# Frustrated total reflection through a trench wall: the bare-gap assumption

## Statement

**Setting.** A trench with flat parallel side walls separates the silicon of two neighbouring pixels. The $x$ axis is normal to the walls, and the silicon faces lie at $x=0$ and $x=d$. An s-polarised plane wave of vacuum wavelength $\lambda$ meets the first face from silicon at the angle $\theta$ to the wall normal. All media are non-magnetic and lossless, with refractive indices $n_s$ for silicon and $n_g$ for the gap. With $k_0=2\pi/\lambda$ and $n_s\sin\theta>n_g$, define

$$q=n_sk_0\cos\theta,\qquad g=k_0\sqrt{n_s^2\sin^2\theta-n_g^2}.$$

**Bare-gap result.** If the gap medium fills the whole space between the silicon faces, the fraction of the incident normal power flux that reaches the second pixel is

$$T_0(d)=\left[1+\frac{(q^2+g^2)^2}{4q^2g^2}\sinh^2(gd)\right]^{-1}.$$

**The assumption examined.** The formula takes the decay constant to be the same number $g$ at every point between the silicon faces. A dielectric liner on the walls breaks this premise.

**First correction.** Let liners of index $n_l$ and thicknesses $t_1$ and $t_2$ cover the two walls inside the trench, with the silicon-to-silicon width $d$ held fixed. Put $\ell=t_1+t_2$. To first order in $\ell$, the lined trench transmits like a bare trench of reduced width:

$$T=T_0(d_{\rm eff})+O(\ell^2),\qquad d_{\rm eff}=d-\rho\,\ell,\qquad \rho=\frac{n_l^2-n_g^2}{n_s^2-n_g^2}.$$

Written as a change of transmittance, this is

$$\delta T=T_0^2\,\frac{k_0^2(n_l^2-n_g^2)\,(q^2+g^2)}{4q^2g}\,\sinh(2gd)\;\ell .$$

The weight $\rho$ contains the three indices and no angle. For $n_l>n_g$ the correction is positive, so to first order the liner lets more light through a trench of given silicon-to-silicon width $d$.

**Size in the setting.** Take an air gap with $d=$ 80 nm, $\lambda=$ 940 nm and $\theta=$ 40°. The model uses the assumed indices $n_s=$ 3.6, $n_l=$ 1.45 (an oxide liner) and $n_g=$ 1, and an assumed liner of 5 nm on each wall. The bare-gap value is $T_0=$ 0.333. The first correction is $\delta T=$ 0.00708, which is 2.13 % of $T_0$.

## Where the assumption enters

Write the electric field as $u(x)\,e^{i(\beta z-\omega t)}$ along the direction parallel to the walls and normal to the plane of incidence, with $\beta=n_sk_0\sin\theta$. Maxwell's equations give

$$u''=\kappa^2(x)\,u,\qquad \kappa^2(x)=\beta^2-n(x)^2k_0^2 .$$

For s-polarisation in non-magnetic media, $u$ and $u'$ are continuous at each interface. Set $v=u'/q$. In a layer of constant $\kappa$ the pair $(u,v)$ obeys

$$\frac{d}{dx}\begin{pmatrix}u\\v\end{pmatrix}=A_\kappa\begin{pmatrix}u\\v\end{pmatrix},\qquad A_\kappa=\begin{pmatrix}0&q\\ \kappa^2/q&0\end{pmatrix}.$$

Across a thickness $x$ the pair is therefore multiplied by

$$e^{A_\kappa x}=\begin{pmatrix}\cosh\kappa x&(q/\kappa)\sinh\kappa x\\(\kappa/q)\sinh\kappa x&\cosh\kappa x\end{pmatrix}.$$

Let $M$ be the matrix that carries $(u,v)$ from $x=0$ to $x=d$. It is real, and its determinant is 1 because each $A_\kappa$ has zero trace.

**Transmittance from $M$.** On the incident side $u=e^{iqx}+r\,e^{-iqx}$, and on the far side $u=\tau e^{iq(x-d)}$. The pair at $x=d$ is $\tau(1,i)$. Applying $M^{-1}$ gives

$$u(0)=\tau(M_{22}-iM_{12}),\qquad v(0)=\tau(-M_{21}+iM_{11}).$$

The incident amplitude is 1, and it equals $\tfrac12[u(0)-iv(0)]$. Hence

$$\frac{2}{\tau}=(M_{11}+M_{22})-i(M_{12}-M_{21}).$$

Both outer media are silicon, so the ratio of normal fluxes is $T=|\tau|^2$. Taking the squared modulus and using $M_{11}M_{22}-M_{12}M_{21}=1$ yields

$$\frac1T=1+\frac{(M_{11}-M_{22})^2+(M_{12}+M_{21})^2}{4}.$$

Up to this point the interior of the trench may be any stack of lossless layers.

**The step that uses the assumption.** For a bare gap, $M$ is the single exponential $G=e^{A_gd}$. Its diagonal entries are equal, and

$$G_{12}+G_{21}=\left(\frac qg+\frac gq\right)\sinh gd=\frac{q^2+g^2}{qg}\sinh gd .$$

Inserting this sum into the expression for $1/T$ gives $T_0(d)$. The homogeneity of the gap thus enters at one place: the replacement of a product of layer matrices by one exponential.

## The first correction, derived

With liners in place, the decay constant squared inside them is

$$h^2=g^2-\Delta,\qquad \Delta=k_0^2(n_l^2-n_g^2).$$

The corresponding generator differs from that of the gap in one entry:

$$A_h=A_g-\frac{\Delta}{q}N,\qquad N=\begin{pmatrix}0&0\\1&0\end{pmatrix}.$$

The field crosses the first liner, the remaining gap and the second liner, in that order. The matrix is

$$M=e^{A_ht_2}\,e^{A_g(d-\ell)}\,e^{A_ht_1}.$$

**Expansion.** To first order, $e^{A_ht_j}=1+A_ht_j$. Since $A_g$ commutes with $G$, also $e^{A_g(d-\ell)}=G-\ell A_gG$. Collecting terms,

$$M=G+t_2A_hG+t_1GA_h-\ell A_gG+O(\ell^2).$$

The parts of $A_h$ equal to $A_g$ cancel against the last term. What remains is

$$M=G-\frac{\Delta}{q}\,(t_2NG+t_1GN)+O(\ell^2).$$

The two products are

$$NG=\begin{pmatrix}0&0\\G_{11}&G_{12}\end{pmatrix},\qquad GN=\begin{pmatrix}G_{12}&0\\G_{22}&0\end{pmatrix}.$$

The entries needed for the transmittance follow:

- $M_{12}$ has no first-order change.
- $M_{21}=G_{21}-(\Delta\,\ell/q)\cosh gd$.
- $M_{11}-M_{22}=-(\Delta/g)(t_1-t_2)\sinh gd$.

The last difference enters $1/T$ squared, so it contributes at second order. This is why the first correction depends on the sum $\ell$ and not on how the liner is shared between the walls.

**Transmittance.** Squaring the off-diagonal sum and keeping first order,

$$\frac1T=\frac1{T_0}-\frac12\cdot\frac{q^2+g^2}{qg}\sinh gd\cdot\frac{\Delta\,\ell}{q}\cosh gd+O(\ell^2).$$

With $2\sinh gd\cosh gd=\sinh 2gd$ this becomes

$$\frac1T=\frac1{T_0}-\frac{\Delta\,(q^2+g^2)}{4q^2g}\sinh(2gd)\,\ell+O(\ell^2).$$

Since $\delta T=-T_0^2\,\delta(1/T)$ to first order, the stated $\delta T$ follows.

**Reduction to a width.** Differentiating the bare-gap formula gives

$$\frac{dT_0}{dd}=-T_0^2\,\frac{(q^2+g^2)^2}{4q^2g}\sinh(2gd).$$

Comparison with $\delta T$ shows that

$$\delta T=-\frac{\Delta}{q^2+g^2}\,\ell\,\frac{dT_0}{dd}.$$

From the definitions, $q^2+g^2=k_0^2(n_s^2-n_g^2)$. The prefactor $\Delta/(q^2+g^2)$ is therefore $\rho$, and the change equals that produced by narrowing a bare gap by $\rho\,\ell$. This proves the statement.

The derivation uses $h^2$ and never $h$ itself. It therefore also covers angles at which the wave propagates in the liner but decays in the gap.

**Two limiting liners.** For $n_l=n_g$ the weight is $\rho=0$, and the liner has no effect. For $n_l=n_s$ it is $\rho=1$: a silicon liner narrows the gap by its own thickness, as it must.

## Size of the correction in the setting

The critical angle in the model silicon is 16.1° against air and 23.8° against the liner. At 40° the wave decays in both. The normal wavenumber and the two decay constants are

- $q=$ 18.4 µm⁻¹ in silicon,
- $g=$ 13.9 µm⁻¹ in air,
- $h=$ 12.1 µm⁻¹ in the liner.

The product $gd$ is 1.12, and the weight is $\rho=$ 0.0922. Liners of 5 nm on each wall give $\ell=$ 10 nm and reduce the effective width by 0.922 nm, to $d_{\rm eff}=$ 79.08 nm.

To judge the first-order result, the full matrix product can be evaluated. For equal liners $t_1=t_2=t$, with $w=d-2t$, multiplication of the three matrices gives $M_{11}=M_{22}$ and

$$M_{12}+M_{21}=\left(\frac qh+\frac hq\right)\sinh(2ht)\cosh(gw)+B\sinh(gw),$$

$$B=\left(\frac qg+\frac gq\right)\cosh^2(ht)+\left(\frac{qg}{h^2}+\frac{h^2}{qg}\right)\sinh^2(ht).$$

The full transmittance is then $T=[1+(M_{12}+M_{21})^2/4]^{-1}$. The table compares its change from $T_0$ with the first correction for three assumed liner thicknesses.

| Liner per wall (nm) | $\rho\,\ell$ (nm) | First-order $\delta T$ | Full $T-T_0$ | First-order $\delta T/T_0$ (%) |
|---|---|---|---|---|
| 2 | 0.369 | 0.00283 | 0.00286 | 0.851 |
| 5 | 0.922 | 0.00708 | 0.00727 | 2.13 |
| 10 | 1.84 | 0.0142 | 0.0149 | 4.26 |

For the 5 nm liners, the full transmittance is 0.3402, and the bare formula evaluated at the effective width gives 0.3400. The full change is 1.03 times the first-order one.

Placing the same total thickness, 10 nm, on one wall leaves the first correction unchanged. The full matrix product then gives $T=$ 0.3403. Its difference from the equal-liner value is of second order in $\ell$, as derived above.

## Which width is held fixed

The sign of the correction depends on what the quoted trench width means. So far $d$ has been the distance between silicon faces. Suppose instead that the remaining air gap has the fixed width $a$, and that the liners add to it. The silicon-to-silicon distance is then $a+\ell$, and the effective width becomes

$$d_{\rm eff}=a+\ell-\rho\,\ell=a+(1-\rho)\,\ell .$$

For $n_g<n_l<n_s$ this exceeds $a$, so the liner now lowers the transmittance. The first-order change relative to $T_0(a)$ is

$$\delta T_a=(1-\rho)\,\ell\,\frac{dT_0}{dd}\bigg|_{d=a}=-\frac{1-\rho}{\rho}\,\delta T .$$

In the last expression $\delta T$ is the earlier correction evaluated at $d=a$.

With $a=$ 80 nm and the same liners, the first-order change is −0.0698, or −21.0 % of $T_0$. Its magnitude is 9.85 times that of the fixed-$d$ correction. The full matrix product gives a change of −0.0641. A quoted gap width must therefore state whether it is measured between silicon faces or between liner faces.

Thicker liners raise the transmittance slightly when the silicon-to-silicon width $d$ is fixed, but lower it much more steeply when the air gap $a$ is fixed. The first-order lines stay close to the full matrix product for fixed $d$, while for fixed $a$ they increasingly overstate the drop. The change from the bare-gap value is plotted against the thickness $t$ of equal liners on both walls, with the fixed width equal to 80 nm in either case, $\lambda=$ 940 nm, $\theta=$ 40° and the indices $n_s=$ 3.6, $n_l=$ 1.45 and $n_g=$ 1.

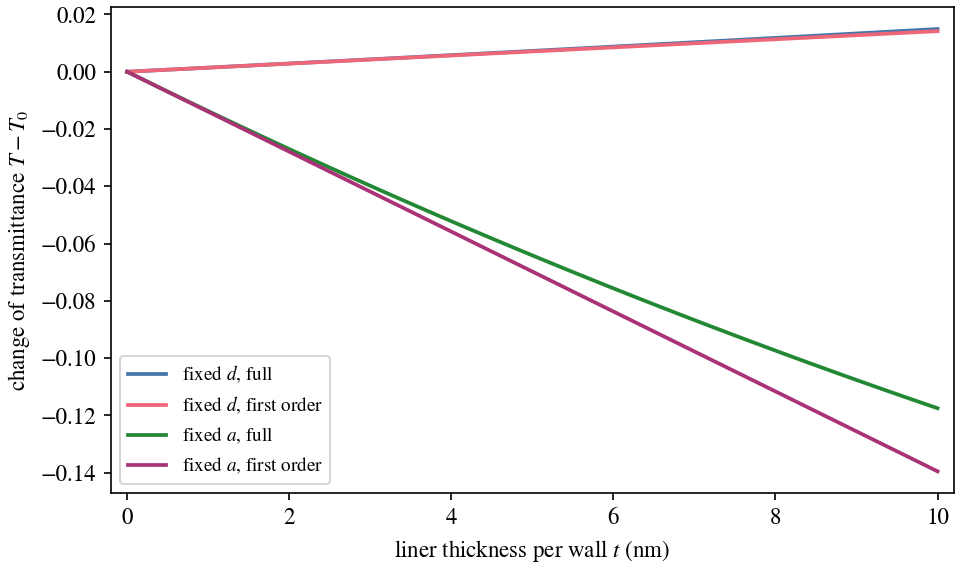

## Consequences

**Layered liners.** Suppose a wall carries several thin layers of indices $n_j$ and thicknesses $t_j$. To first order the product of their matrices is $1+\sum_jA_jt_j$, so their contributions add:

$$d_{\rm eff}=d-\sum_j\frac{n_j^2-n_g^2}{n_s^2-n_g^2}\,t_j .$$

The sum runs over the layers on both walls. The order of the layers on a wall does not enter at this order.

**Several angles.** For an incoherent set of s-polarised plane waves at one wavelength, all beyond the critical angle against the gap, the same $d_{\rm eff}$ applies to each wave. The first correction to their total transmitted power follows by replacing $d$ with $d_{\rm eff}$ in each term.

**Thick gaps.** Dividing $\delta T$ by $T_0$ and writing $F=(q^2+g^2)^2/(4q^2g^2)$,

$$\frac{\delta T}{T_0}=2g\rho\,\ell\;\frac{F\sinh gd\cosh gd}{1+F\sinh^2gd}.$$

As $gd\to\infty$ the fraction tends to 1, and the relative correction tends to $2g\rho\,\ell$. For the 5 nm liners this limit is 2.57 %. The relative correction therefore stays finite while $T_0$ itself falls towards zero.